\textbf{Question.} In FCIQMC the walker vector obeys $dc=(S-H)c\,dt$ plus zero-mean noise. Stationarity gives $H\langle c\rangle=\langle S\rangle\langle c\rangle+\mathrm{cov}(S,c)$, so for any vector $y$ with $\langle y\cdot c\rangle\neq0$,
\begin{equation}
\langle S\rangle=E_y-\frac{\mathrm{cov}(S,y\cdot c)}{\langle y\cdot c\rangle},\qquad E_y=\frac{y\cdot H\langle c\rangle}{y\cdot\langle c\rangle}.
\label{cov}
\end{equation}
The scalar It\^o model
\begin{equation}
dN=(S-E)N\,dt+\mu N\,dW
\label{model}
\end{equation}
gives the bias $\langle S\rangle-E=\mu^2/2\propto1/N_w$, whatever the damping of the shift $S$. But the population fluctuates, so why should $\mu$ be constant? Does the damping return if it isn't, and by how much for the $6\times6$ Heisenberg antiferromagnet?

\textbf{Answer.} The damping returns at order $N_w^{-2}$.

\emph{Where the assumption enters.} Equation \eqref{cov} does not involve the noise strength. Keep model \eqref{model}, in which $y=(1,\dots,1)$, $N=y\cdot c$, and $y\cdot Hc/N$ is replaced by a constant $E$, but let $\mu$ vary. Set $\hbar=1$, $x=\ln(N/N_w)$ and $s=S-E$. It\^o's lemma and a shift controller with damping $a>0$ and restoring strength $b>0$ give
\begin{equation}
dx=\left(s-\tfrac12\mu^2\right)dt+\mu\,dW,\qquad dS=-a\,dx-bx\,dt.
\end{equation}
Stationarity of $\langle x\rangle$ and $\langle S\rangle$ requires
\begin{equation}
\langle x\rangle=0,\qquad\langle s\rangle=\tfrac12\langle\mu^2\rangle.
\label{mean}
\end{equation}
Thus $N_w$ is the geometric mean population. The assumption enters in replacing $\langle\mu^2\rangle$ by a constant that the controller cannot affect.

\emph{The noise.} Take spin $1/2$ with $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$, $J>0$, on the $N_b$ bonds of a bipartite lattice. A sublattice rotation makes the off-diagonal elements $-J/2$, so all walkers can share one sign. Let them spawn and die independently in continuous time. A walker on a configuration with $n$ antiparallel bonds spawns at total rate $Jn/2$ and dies at rate $JN_b/4-Jn/2-S$, which is positive under the premise $S<-JN_b/4$. Each event changes $N$ by one, and the summed rate $JN_b/4-S$ is independent of $n$. Equating the variance $(JN_b/4-S)N\,dt$ to $\mu^2N^2dt$ gives
\begin{equation}
\mu^2=\frac{\kappa-s}{N_w}\,e^{-x},\qquad\kappa=\frac{JN_b}{4}-E.
\label{noise}
\end{equation}

\emph{The first correction.} Expand in $1/N_w$ at fixed $a$, $b$ and $\kappa$, for small fluctuations about $N_w$, excluding extinction. The variable $u=s+ax$ obeys $du=-bx\,dt$, so stationarity of $\langle u^2\rangle$ gives $\langle sx\rangle=-a\langle x^2\rangle$. Stationarity of $\langle x^2\rangle$ gives $2\langle sx\rangle+\langle(1-x)\mu^2\rangle=0$. To leading order, therefore,
\begin{equation}
\langle x^2\rangle=\frac{\kappa}{2aN_w},\qquad\langle s\rangle=-\langle sx\rangle=\frac{\kappa}{2N_w}.
\end{equation}
The linearised fluctuations are Gaussian and of order $N_w^{-1/2}$, so third and higher moments are $O(N_w^{-2})$. Averaging \eqref{noise} yields
\begin{equation}
N_w\langle\mu^2\rangle=\kappa+\tfrac12\kappa\langle x^2\rangle-\langle s\rangle+\langle sx\rangle+O(N_w^{-2}),
\end{equation}
and \eqref{mean} becomes
\begin{equation}
\langle S\rangle-E=\frac{\kappa}{2N_w}\left[1+\frac1{N_w}\left(\frac{\kappa}{4a}-1\right)\right]+O(N_w^{-3}).
\end{equation}
The term $\kappa/4a$ comes from the convexity of $1/N$, and the $-1$ from the shift dependence of the death rate. The restoring strength $b$ is absent at this order.

\emph{Size.} The periodic $6\times6$ square lattice is bipartite and has $N_b=72$. Take $N_w=1000$, with assumed model parameters $E=-24\,J$ and $a=2\,J$. Then $\kappa=42\,J$ and $\langle x^2\rangle=0.0105$. The correction raises the model's bias from $0.02100\,J$ to $0.02109\,J$, by 0.425\%. It vanishes at $a=\kappa/4=10.5\,J$; for stronger damping it is negative, with relative magnitude below $1/N_w$.

The correction rises steeply at weak damping, changes sign at the same $a$ for every population, and levels off towards $-1/N_w$ at strong damping. The curves show its relative size $(\kappa/4a-1)/N_w$ against $a$ at fixed $\kappa=42\,J$, for $N_w=500$, $1000$ and $2000$; each doubling of the population halves it.

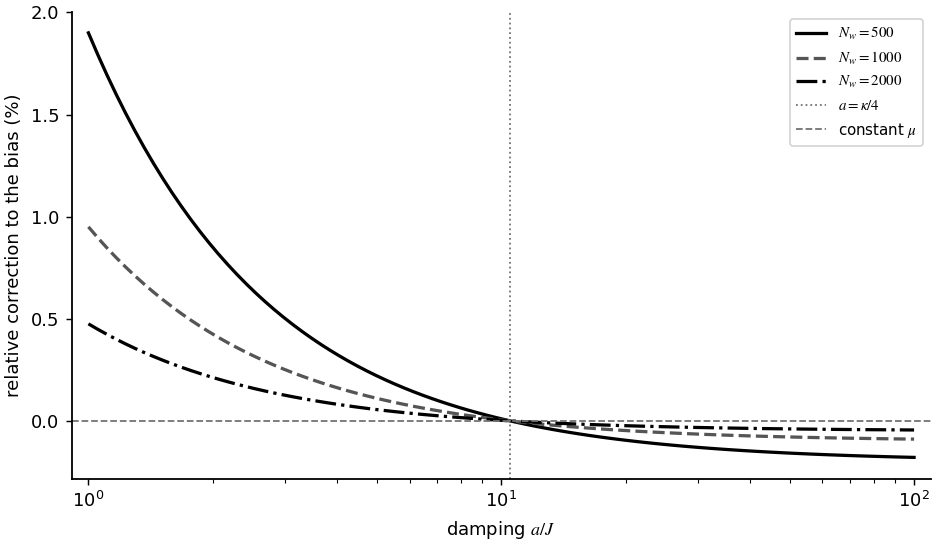

